# Inferring mass-transfer velocities and the equilibrium constant for InP growth from InCl and P₄

InP is deposited from InCl and P₄ in H₂ by

$$\mathrm{InCl}+\tfrac14\mathrm{P_4}+\tfrac12\mathrm{H_2}\rightleftharpoons \mathrm{InP(s)}+\mathrm{HCl}.$$

This page infers three parameters from weighing data: the equilibrium constant $K$ and two mass-transfer velocities.

## Model and conventions

- The gas is ideal and contains the four species above. The film next to the surface and the bulk gas have the same temperature $T$.
- The solid has unit activity, and the gas at the interface is in equilibrium with it.
- $J$ is the molar flux of InP into the solid, positive for growth. The stoichiometric numbers $n_i$ are positive: 1 for InCl and HCl, 1/4 for P₄, 1/2 for H₂.
- $c_i$ is a bulk concentration, $c_i^{s}$ its interface value, and $h_i$ a mass-transfer velocity independent of $J$.
- InCl and P₄ are assumed to share one velocity $h_a$; HCl and H₂ are assumed to share another, $h_b$.

Activities are $a_i=p_i/p^\circ$ with $p^\circ=$ 100 kPa. The log supersaturation of the bulk gas is

$$s=\ln\frac{K\,a_{\rm InCl}\,a_{\rm P_4}^{1/4}\,a_{\rm H_2}^{1/2}}{a_{\rm HCl}}.$$

## From supersaturation to flux

In steady state, each reactant arrives at the rate it is consumed, $n_iJ=h_i(c_i-c_i^{s})$. HCl leaves at the rate it is formed, $J=h_{\rm HCl}(c_{\rm HCl}^{s}-c_{\rm HCl})$. Setting the supersaturation at the interface to zero gives

$$s=-\sum_{\rm reactants}n_i\ln\!\left(1-\frac{n_iJ}{h_ic_i}\right)+\ln\!\left(1+\frac{J}{h_{\rm HCl}c_{\rm HCl}}\right).\qquad(1)$$

To first order in $J$, every species contributes with the same sign:

$$J=\frac{s}{\sum_i n_i^2/(h_ic_i)}.\qquad(2)$$

One factor $n_i$ comes from the flux and the other from the exponent in the equilibrium condition. For growth, each term $n_i^2J/(h_ic_i)$ in (2) is at most $s$, so the fractional change $n_iJ/(h_ic_i)$ is at most $s/n_i$. For P₄ this bound is $4s$. Linearisation is therefore safe for every feed if $4s\ll1$.

## The data

The values below are made for this exercise and rounded as data are. Both feeds have $T=$ 900 K, $p_{\rm InCl}=$ 2000 Pa and $p_{\rm H_2}=$ 100 kPa. For each feed, HCl is first adjusted until the sample mass stays constant, at the null pressure $p^*$. It is then lowered to $p$, and the mass gain per area and time, $w$, is recorded.

| Feed | P₄ (Pa) | null $p^*$ (Pa) | growth $p$ (Pa) | $w$ (mg m⁻² s⁻¹) |
|---|---|---|---|---|
| A | 1 | 22.48 | 21.60 | 0.213 |
| B | 100 | 71.16 | 68.00 | 2.40 |

The relative standard uncertainties are 0.1 % for each HCl pressure and 2 % for each $w$. All these errors are independent. The other inputs are taken as exact.

**Task.** Find $K$, $h_a$ and $h_b$ with their uncertainties, and identify the species that limits growth in each feed.

## Step 1: equilibrium constant

At the null, $J=0$ and hence $s=0$, so

$$K=\frac{p^*}{p_{\rm InCl}}\left(\frac{p^\circ}{p_{\rm P_4}}\right)^{1/4}\left(\frac{p^\circ}{p_{\rm H_2}}\right)^{1/2}.$$

Feed A gives 0.1999 and feed B gives 0.2001. Their logarithms differ by less than the standard uncertainty of that difference. The geometric mean is $K=$ 0.2000, with a relative standard uncertainty of 0.071 %, because two independent errors are averaged.

## Step 2: linear inversion

Within a feed, only HCl changes between null and growth, so $s_k=\ln(p_k^*/p_k)$ without any use of $K$. The flux is $J_k=w_k/M$, where $M$ is the molar mass of InP, from atomic masses of 114.818 amu for In and 30.974 amu for P.

Let $\theta_k=RTJ_k$, $x=1/h_a$ and $y=1/h_b$. Since $c_i=p_i/RT$, equation (2) becomes

$$x\,\alpha_k+y\,\beta_k=\rho_k,\qquad \rho_k=\frac{s_k}{\theta_k},$$

$$\alpha_k=\frac1{p_{\rm InCl}}+\frac1{16\,p_{{\rm P_4},k}},\qquad \beta_k=\frac1{p_k}+\frac1{4\,p_{\rm H_2}}.$$

| Feed | $s_k$ | $\alpha_k$ (Pa⁻¹) | $\beta_k$ (Pa⁻¹) | $\rho_k$ (s m⁻¹ Pa⁻¹) |
|---|---|---|---|---|
| A | 0.0399 | 0.0630 | 0.0463 | 3.65 |
| B | 0.0454 | 0.00112 | 0.0147 | 0.369 |

Two equations fix two unknowns:

$$x=\frac{\rho_A\beta_B-\rho_B\beta_A}{\alpha_A\beta_B-\alpha_B\beta_A},\qquad y=\frac{\alpha_A\rho_B-\alpha_B\rho_A}{\alpha_A\beta_B-\alpha_B\beta_A}.\qquad(3)$$

The linear estimates are $h_a=$ 2.39 cm/s and $h_b=$ 4.57 cm/s.

## Step 3: correct for the linearisation

Let $F_k$ be the right-hand side of (1) at the measured flux and the linear estimates. The linear part of $F_k$ equals $s_k$ by construction, so the remainder is $\Delta_k=F_k-s_k$. It is 0.00172 for feed A and −7.40 × 10⁻⁴ for feed B. The signs differ because depletion of a reactant makes its logarithm steeper, while accumulation of HCl makes its logarithm flatter.

Moving the remainder to the data side replaces $\rho_k$ by

$$\rho_k'=\frac{s_k-\Delta_k}{\theta_k}$$

in (3). This single correction gives

$$h_a=2.57\ \text{cm/s},\qquad h_b=4.44\ \text{cm/s}.$$

With these velocities, the full condition (1) returns both measured mass gains within one per cent.

## Step 4: carry the errors through

Hold $\Delta_k$ fixed. The two HCl pressures each contribute an absolute error $r_p$ to $s_k$, and $\theta_k$ has the relative error $r_w$ of the mass gain. Hence the relative standard uncertainty of $\rho_k'$ is

$$\varepsilon_k=\sqrt{\frac{2r_p^2}{(s_k-\Delta_k)^2}+r_w^2}.$$

A small supersaturation thus makes the linear law better but amplifies the pressure error as $1/s$. Here $\varepsilon_A=$ 4.2 % and $\varepsilon_B=$ 3.7 %.

Differentiating (3) with $\rho_k'$ in place of $\rho_k$ gives

$$\frac{\delta x}{x}=g_x\frac{\delta\rho_A'}{\rho_A'}+(1-g_x)\frac{\delta\rho_B'}{\rho_B'},\qquad g_x=\frac{\rho_A'\beta_B}{\rho_A'\beta_B-\rho_B'\beta_A},$$

$$\frac{\delta y}{y}=g_y\frac{\delta\rho_B'}{\rho_B'}+(1-g_y)\frac{\delta\rho_A'}{\rho_A'},\qquad g_y=\frac{\alpha_A\rho_B'}{\alpha_A\rho_B'-\alpha_B\rho_A'}.$$

The values are $g_x=$ 1.51 and $g_y=$ 1.20. Both exceed 1, so separating the velocities amplifies the error of the feed that chiefly determines each one. For independent errors,

$$\frac{\sigma_x}{x}=\sqrt{g_x^2\varepsilon_A^2+(1-g_x)^2\varepsilon_B^2},\qquad \frac{\sigma_y}{y}=\sqrt{g_y^2\varepsilon_B^2+(1-g_y)^2\varepsilon_A^2}.$$

To first order, a reciprocal has the same relative uncertainty as the quantity itself.

| Parameter | Inferred value | Relative standard uncertainty |
|---|---|---|
| $K$ | 0.2000 | 0.071 % |
| $h_a$ (InCl, P₄) | 2.57 cm/s | 6.6 % |
| $h_b$ (HCl, H₂) | 4.44 cm/s | 4.5 % |

## Step 5: which species limits growth?

The share of species $i$ in the transport resistance is its term in the denominator of (2) divided by the whole sum. With the corrected velocities:

- In feed A, P₄ supply carries 69.6 % of the resistance.
- In feed B, HCl removal carries 88.3 %.

Each is more than half, so the limiting species changes from P₄ to HCl between the feeds. Let $f$ be the share of HCl. If the velocity of HCl alone were doubled at fixed bulk composition, its term in the sum would be halved, and (2) would multiply the rate by $1/(1-f/2)$. For feed B this factor is 1.79. Removal of a product can therefore limit growth even when its mass-transfer velocity exceeds that of the reactants InCl and P₄.

The plot below shows the resistance shares of P₄, HCl and InCl against the P₄ pressure, from (2) with the corrected velocities. The temperature is 900 K, $p_{\rm InCl}=$ 2000 Pa and $p_{\rm H_2}=$ 100 kPa, and HCl is set to its null pressure $p^*$ at each point, the limit of small $s$. The P₄ and HCl curves cross at a P₄ pressure of 3.3 Pa, between the two feeds, while the share of InCl stays small throughout.

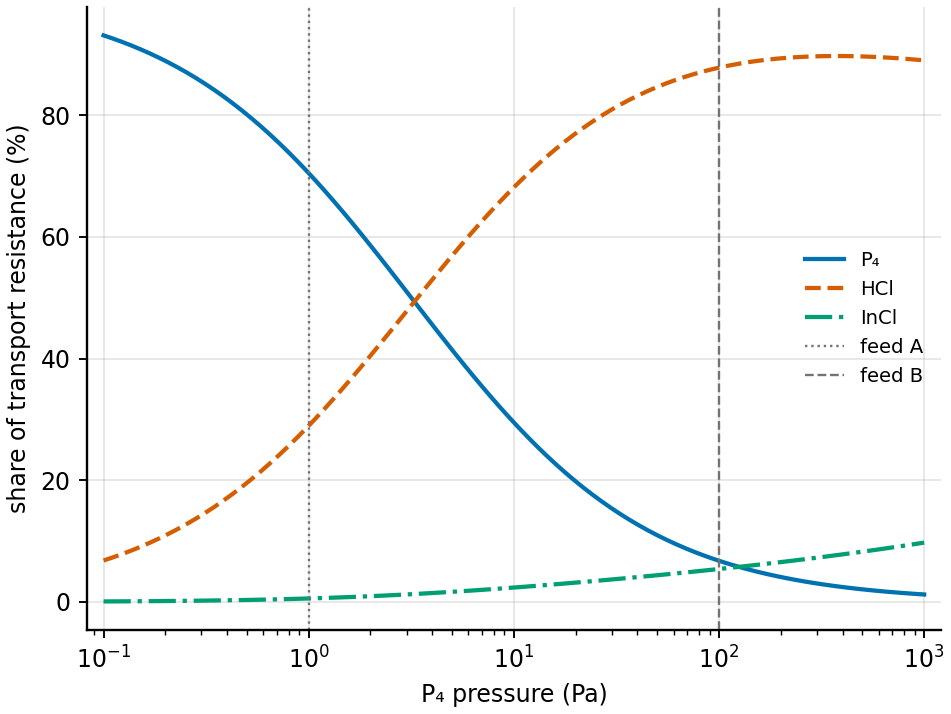

